# Appendix: Minimum thickness of a conducting polarisation-doped slab

**Conventions and premises.** The slab fills $0<z<L$. The gate-side surface is at $z=0$, and $z$ increases into the slab. The elementary charge is $q>0$, and the permittivity $\varepsilon$ is uniform. The total polarisation charge per unit area inside the slab is $\sigma>0$. It is held fixed when slabs of different thickness are compared.

The polarisation $P(z)$ along $z$ is set by composition and strain, and the linear response to the electric field is contained in $\varepsilon$. The slab holds no other fixed charge. Electrons are described by the depletion approximation: their density is zero for $0<z<W$ and equals the density of positive fixed charge for $W<z<L$. The second region is the neutral channel, and the field in it is zero.

The depletion potential $\varphi>0$ is the electrostatic potential of the neutral channel minus that of the surface $z=0$. It is the total potential drop, with built-in and applied parts together.

## Problem 1. From a polarisation gradient to a doping density

The polarisation falls linearly from $P_0$ at $z=0$ to $P_0-\sigma$ at $z=L$, and it is continuous with the polarisation of the region behind the slab. Find the volume charge density and the equivalent density $N$ of singly charged donors.

**Solution.** The profile is

$$P(z)=P_0-\frac{\sigma z}{L}.$$

The bound charge density is minus the divergence of the polarisation, which in one dimension gives

$$\rho=-\frac{dP}{dz}=\frac{\sigma}{L}.$$

This density is positive and uniform, and its integral over the slab is $\sigma$. Division by $q$ gives the equivalent donor density

$$N=\frac{\sigma}{qL}.$$

Continuity of $P$ at $z=L$ means that no bound sheet charge lies there. At $z=0$ the outward normal points along $-z$, so the termination of the polarisation contributes a sheet charge $-P_0$. This sheet lies in the boundary plane and does not enter $\rho$. Its effect on the slab is contained in the prescribed potential $\varphi$.

At fixed $\sigma$, a thicker slab has a lower density $N$. The product $NL=\sigma/q$ stays the same.

## Problem 2. Depletion width

A potential $\varphi$ depletes the slab from $z=0$ to $z=W$, with $W\le L$. Find the field in the depleted layer and the width $W$.

**Solution.** In the depleted layer the polarisation charge is uncompensated. Gauss's law reads

$$\varepsilon\frac{dE}{dz}=\frac{\sigma}{L},\qquad E(W)=0,$$

where the boundary condition expresses the zero field of the neutral channel. Integration gives

$$E(z)=-\frac{\sigma}{\varepsilon L}(W-z),\qquad 0<z<W.$$

The negative sign means that the field points towards the gate-side surface. The potential therefore rises with $z$, in agreement with the sign convention for $\varphi$. The total rise is

$$\varphi=-\int_0^W E\,dz=\frac{\sigma}{\varepsilon L}\int_0^W (W-z)\,dz=\frac{\sigma W^2}{2\varepsilon L}.$$

Since $W$ is a length, the positive root applies:

$$W=\sqrt{\frac{2\varepsilon\varphi L}{\sigma}}.$$

At fixed $\sigma$ and $\varphi$, the width grows as $\sqrt L$. A thicker slab has a wider depleted layer because its charge is more dilute.

## Problem 3. Electron sheet density

Find the number $n_s$ of channel electrons per unit area for $W\le L$. Then confirm its dependence on $\varphi$ by following a small displacement of the depletion edge.

**Solution.** The electron density is $N$ between $W$ and $L$, so

$$n_s=\int_W^L N\,dz=N(L-W)=\frac{\sigma}{q}-\frac{\sigma}{qL}\sqrt{\frac{2\varepsilon\varphi L}{\sigma}}.$$

The prefactor of the root is moved inside by squaring it:

$$\frac{\sigma^2}{q^2L^2}\,\frac{2\varepsilon\varphi L}{\sigma}=\frac{2\varepsilon\varphi\sigma}{q^2L}.$$

The sheet density is therefore

$$n_s=\frac{\sigma}{q}-\sqrt{\frac{2\varepsilon\varphi\sigma}{q^2L}}.$$

The first term is the electron density that neutralises the whole slab. The second is the density removed by depletion.

For the confirmation, let the edge move from $W$ to $W+dW$. The channel loses $N\,dW$ electrons per unit area, so $dn_s=-N\,dW$. The relation $\varphi=qNW^2/(2\varepsilon)$ gives $d\varphi=qNW\,dW/\varepsilon$. The ratio is

$$\frac{dn_s}{d\varphi}=-\frac{\varepsilon}{qW}.$$

Direct differentiation of the formula for $n_s$ gives

$$\frac{dn_s}{d\varphi}=-\frac1q\sqrt{\frac{\varepsilon\sigma}{2\varphi L}},$$

which equals $-\varepsilon/(qW)$ when the result of Problem 2 is inserted for $W$. The depleted layer thus has the differential capacitance per unit area $\varepsilon/W$.

## Problem 4. Minimum thickness

For given $\sigma$ and $\varphi$, find the thicknesses at which a neutral channel remains.

**Solution.** A neutral channel has a positive width when $W<L$. Both sides are positive, so squaring preserves the inequality:

$$\frac{2\varepsilon\varphi L}{\sigma}<L^2.$$

Division by $L>0$ gives

$$L>L_{\min},\qquad L_{\min}=\frac{2\varepsilon\varphi}{\sigma}.$$

The same condition follows from $n_s>0$, because $n_s=N(L-W)$ and $N>0$. In terms of $L_{\min}$ the earlier results become

$$W=\sqrt{L_{\min}L},\qquad n_s=\frac{\sigma}{q}\left(1-\sqrt{\frac{L_{\min}}{L}}\right).$$

The depletion width is the geometric mean of the minimum and actual thicknesses. Although $W$ grows with $L$, the depleted fraction $W/L=\sqrt{L_{\min}/L}$ falls. This is why spreading a fixed charge over a greater thickness leaves more electrons in the channel. As $L$ grows without bound, $n_s$ approaches $\sigma/q$.

## Problem 5. A slab below the minimum thickness

For $L<L_{\min}$ the expression for $n_s$ in Problem 3 is negative. Determine the state of the slab when the potential difference $\varphi$ is applied between $z=0$ and $z=L$.

**Solution.** The expression assumed $W\le L$, which does not hold here. The slab is depleted throughout, and $n_s=0$. Its far side is no longer field-free. Let the field there be $E(L)=-F$. Gauss's law now gives

$$E(z)=-F-\frac{\sigma}{\varepsilon L}(L-z).$$

Integration over the slab yields

$$\varphi=FL+\frac{\sigma L}{2\varepsilon}.$$

The second term is the potential that the slab's own charge supports when the far side is field-free. It is the pinch-off potential

$$\varphi_p=\frac{\sigma L}{2\varepsilon}.$$

The far-side field follows as

$$F=\frac{\varphi}{L}-\frac{\sigma}{2\varepsilon}=\frac{\sigma}{2\varepsilon}\left(\frac{L_{\min}}{L}-1\right).$$

It is positive for $L<L_{\min}$ and vanishes at $L=L_{\min}$, where the solution joins that of Problem 2 with $W=L$. A positive $F$ means that field lines enter the slab from behind. They represent a charge $\varepsilon F$ per unit area that the slab itself does not supply.

The conditions $L>L_{\min}$ and $\varphi<\varphi_p$ are equivalent. The first fixes the potential and asks for a thickness. The second fixes the thickness and asks for a potential.

## Problem 6. Thickness for a required channel charge

A channel must retain a fraction $f=qn_s/\sigma$ of the full electron density, with $0<f<1$. Find the required thickness, and find the potential at which a slab of given thickness retains this fraction.

**Solution.** Problem 4 gives

$$1-f=\sqrt{\frac{L_{\min}}{L}}.$$

Both sides are positive, and squaring gives

$$L=\frac{L_{\min}}{(1-f)^2}.$$

Retaining half of the electrons requires $L=4L_{\min}$. Since $L_{\min}$ is proportional to $\varphi$, doubling the potential doubles the thickness required for the same fraction.

For a given thickness, $L_{\min}/L=\varphi/\varphi_p$. The corresponding potential is therefore

$$\varphi=(1-f)^2\varphi_p.$$

At one quarter of the pinch-off potential, half of the electrons remain.

## Problem 7. A graded nitride channel at a total depletion potential of 3 V

A model graded nitride channel has an assumed polarisation charge $\sigma/q$ of 10¹³ cm$^{-2}$ and an assumed relative permittivity of 10. The total gate depletion potential is 3 V. Find the minimum thickness, the state of slabs with thicknesses of 25, 50, 100 and 200 nm, and the thickness that retains half of the electrons.

**Solution.** The stated potential is the total drop, so no separate barrier potential is added. With $\varepsilon$ equal to the relative permittivity times the vacuum permittivity, Problem 4 gives

$$L_{\min}=\frac{2\varepsilon\varphi}{\sigma},$$

which is 33.2 nm. The slab of 25 nm is thinner than this and is fully depleted. The other three slabs are thicker and keep a neutral channel. Their properties follow from $N=\sigma/(qL)$, $W=\sqrt{L_{\min}L}$ and $n_s=N(L-W)$:

| $L$ (nm) | $N$ (cm$^{-3}$) | Depleted width (nm) | $n_s$ (cm$^{-2}$) |
|---|---|---|---|
| 25 | 4.00 × 10¹⁸ | 25 | 0 |
| 50 | 2.00 × 10¹⁸ | 40.7 | 1.86 × 10¹² |
| 100 | 1.00 × 10¹⁸ | 57.6 | 4.24 × 10¹² |
| 200 | 5.00 × 10¹⁷ | 81.4 | 5.93 × 10¹² |

In the thinnest slab, the far-side field magnitude from Problem 5 is 2.95 × 10⁵ V/cm. The charge in this slab supports a potential of 2.26 V, which is less than the applied total.

For the slab of 100 nm the pinch-off potential is 9.05 V, which exceeds the applied total. Depletion removes 5.76 × 10¹² electrons per cm$^2$ and leaves a fraction 0.424 of the full density. Doubling the thickness to 200 nm at the same $\sigma$ multiplies the channel density by 1.40, although the depleted layer also widens.

Slab thickness $L$ is varied in the plot of the channel density $n_s$, with $\sigma/q$ held at 10¹³ cm$^{-2}$, the relative permittivity at 10 and the total depletion potential at 3 V. The density is zero up to $L_{\min}$, rises most steeply just above it, and then climbs ever more slowly towards the full density $\sigma/q$.

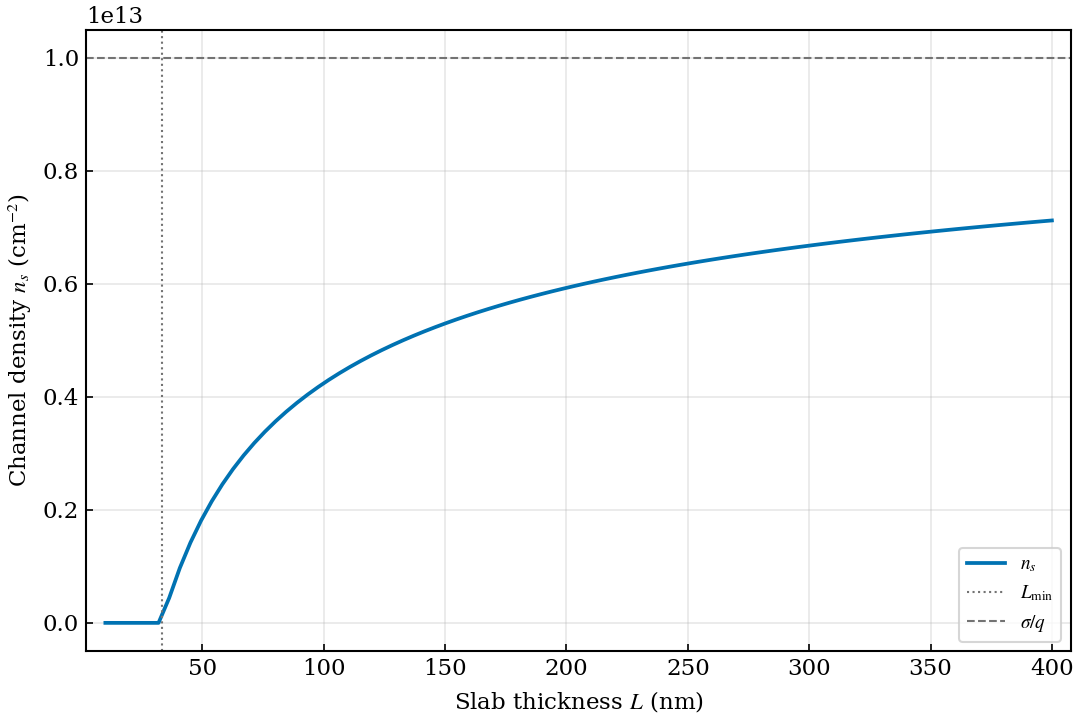

Retaining half of the electrons requires $4L_{\min}$, or 133 nm. These values belong to the model with its assumed charge and permittivity. For this model at 3 V, the conduction condition is $L>L_{\min}$ with $L_{\min}$ equal to 33.2 nm.